QUESTION

Does the average gap rise or fall with temperature in my double-well model of Ti off-centring in cubic BaTiO₃?

Each Ti moves along one axis by x. When all Ti move together, the energy per cell is v[(x/x₀)² − 1]², measured from the well bottom. The gap is Eg = E₀ + c x². I assume v = 20 meV, x₀ = 0.15 Å and c = 10 eV/Å². I also assume that the crystal consists of independent blocks of N = 8 cells, and that within a block all Ti share the same x. The parameters do not depend on temperature, the motion is classical, and T = 450 K. What are ⟨Eg⟩ − E₀ and its slope d⟨Eg⟩/dT?

ANSWER

In this model the gap falls with temperature at 450 K. The barrier in the Boltzmann factor must be that of the whole block, Nv. Using v instead reverses the sign of the slope.

Notation: k is Boltzmann's constant, u = x/x₀, and angle brackets denote the thermal average over blocks. The kinetic energy does not depend on x, so it cancels from these averages.

1. WRONG ATTEMPT (do not use)

The energy per cell is v(u² − 1)², so take

p(u) ∝ exp[−v(u² − 1)²/kT].   (W)

At 450 K this gives kT/v = 1.94. Numerical integration gives ⟨u²⟩ = 0.889, hence

⟨Eg⟩ − E₀ = c x₀²⟨u²⟩ = 200.0 meV.

Repeating the integration at neighbouring temperatures gives a slope of 0.0718 meV/K. Wrong conclusion: the gap widens on heating.

2. THE SYMPTOM

Describe the same crystal with a doubled cell holding two Ti that move together. Its barrier is 2v. The recipe "insert the barrier per cell" now gives ⟨Eg⟩ − E₀ = 187.2 meV instead of 200.0 meV. Neither the atoms nor the forces have changed, so a physical average cannot depend on this choice of cell.

3. THE FAULTY LINE

It is line (W). A Boltzmann factor needs the energy of the whole object that the coordinate describes. Here one value of x fixes the positions of N Ti atoms, so the energy is

V(x) = V₀(u² − 1)², with V₀ = Nv,

and the correct weight is

p(u) ∝ exp[−Nv(u² − 1)²/kT].

With doubled cells, a block contains N/2 cells of barrier 2v. The product is again Nv, and the symptom disappears. The gap formula gains no factor N, because c x² refers to the displacement shared by the block.

4. THE MENDED DERIVATION

Let τ = kT/V₀ and m(τ) = ⟨u²⟩. Then

⟨Eg⟩ = E₀ + c x₀² m(τ).

The weight is even in x, so ⟨x⟩ = 0 and the average structure has gap E₀. Since m > 0, the average gap exceeds the gap of the average structure for c > 0.

Low temperature, kT ≪ V₀. Put u² = 1 + y. Each well then contributes the weight exp(−y²/τ)(1 + y)^(−1/2) dy, up to a constant. Expanding the root as 1 − y/2 + … and using the Gaussian average of y², which is τ/2, gives ⟨y⟩ = −τ/4 to first order. Therefore

⟨Eg⟩ ≈ E₀ + c x₀²[1 − kT/(4V₀)].

High temperature, kT ≫ V₀. Put u = τ^(1/4) z. The exponent becomes −(z² − τ^(−1/2))², which tends to −z⁴. The ratio of the two remaining integrals is Γ(3/4)/Γ(1/4), so

⟨Eg⟩ ≈ E₀ + c x₀² [Γ(3/4)/Γ(1/4)] (kT/V₀)^(1/2).

Thus m starts at 1, first falls, and finally grows without bound. It must have a minimum in between.

To get the slope at any temperature, integrate the derivatives of u·exp[−(u² − 1)²/τ] and u³·exp[−(u² − 1)²/τ] over all u. Both integrals vanish, which gives

⟨u⁴⟩ − m = τ/4,
⟨u⁶⟩ − ⟨u⁴⟩ = 3τm/4.

Differentiating the thermal average gives

τ² dm/dτ = ⟨u²(u² − 1)²⟩ − m⟨(u² − 1)²⟩.

The two moment relations turn the averages on the right into

⟨u²(u² − 1)²⟩ = 3τm/4 − τ/4,
⟨(u² − 1)²⟩ = 1 − m + τ/4.

Hence

τ² dm/dτ = m(m − 1) + (τ/4)(2m − 1).   (S)

There is just one minimum. At a stationary point, (S) requires m(1 − m) = (τ/4)(2m − 1). If m were 1 or more, the left side would be zero or negative and the right side positive. So m < 1; the left side is then positive, which requires m > 1/2. Differentiating (S) at that point gives

τ² d²m/dτ² = (2m − 1)/4 > 0.

Every stationary point is therefore a minimum. Two minima would need a maximum between them, so there is one. Solving the stationary condition numerically gives τ = 0.851, or

T_min = 0.851 × Nv/k.

At fixed v, T_min is proportional to N.

5. RESULT AND SIZE OF THE ERROR

For your blocks V₀ = 160 meV, so τ = 0.242 at 450 K. This lies below the minimum. Integration with the correct weight gives m = 0.921, and (S) gives the slope through

d⟨Eg⟩/dT = c x₀² (τ/T) dm/dτ.

Comparison at 450 K:

Gap opening ⟨Eg⟩ − E₀
  wrong: 200.0 meV
  correct: 207.1 meV

Slope d⟨Eg⟩/dT
  wrong: 0.0718 meV/K
  correct: −0.0458 meV/K

Temperature of the minimum
  wrong: 198 K
  correct: 1580 K

The slip lowers the gap opening by 7.1 meV and places the minimum too low by a factor of N = 8. It also puts 450 K on the wrong side of the minimum, which is why the slope has the wrong sign. The opening alone hides this: it differs by 3.4 percent, while the predicted trend is reversed.

Both curves dip to the same minimum value, but the wrong one reaches it at 198 K and the correct one only at 1580 K. They show the gap opening ⟨Eg⟩ − E₀ against temperature on a logarithmic axis, with v = 20 meV, x₀ = 0.15 Å, c = 10 eV/Å² and N = 8 held fixed. At the marked 450 K the wrong curve is already rising while the correct one is still falling.

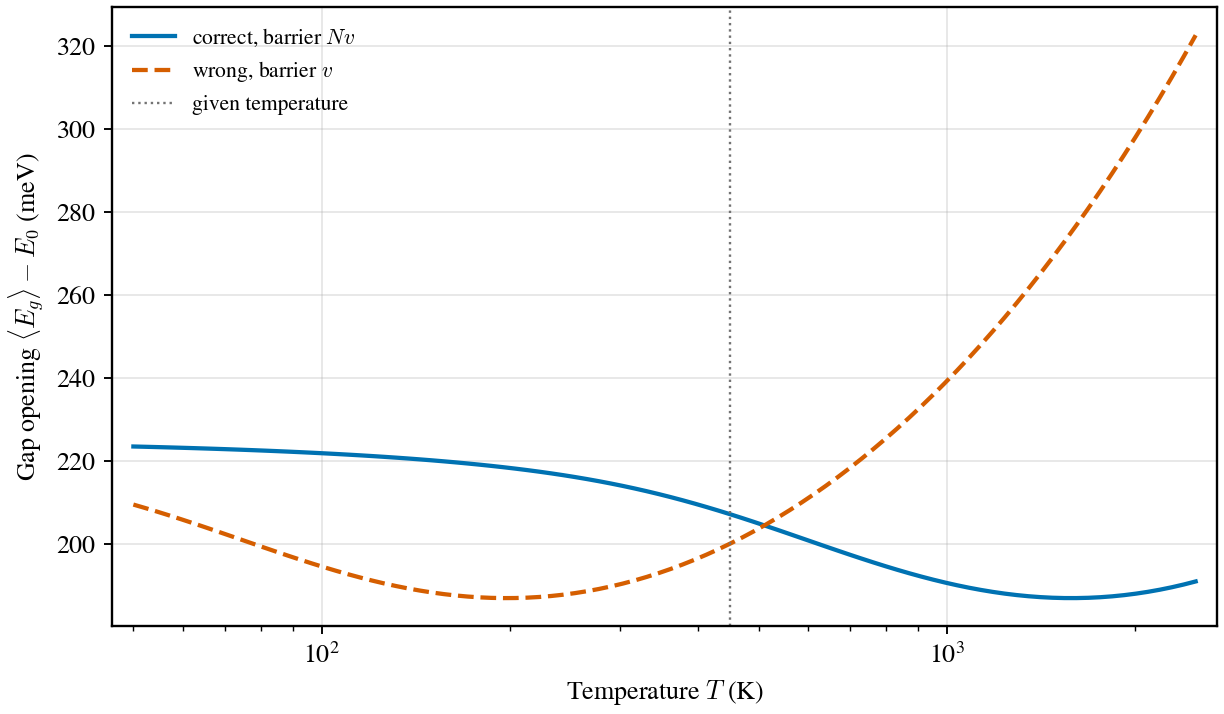

These numbers belong to the model with its assumed parameters. The barrier per cell does not determine them until N is stated as well.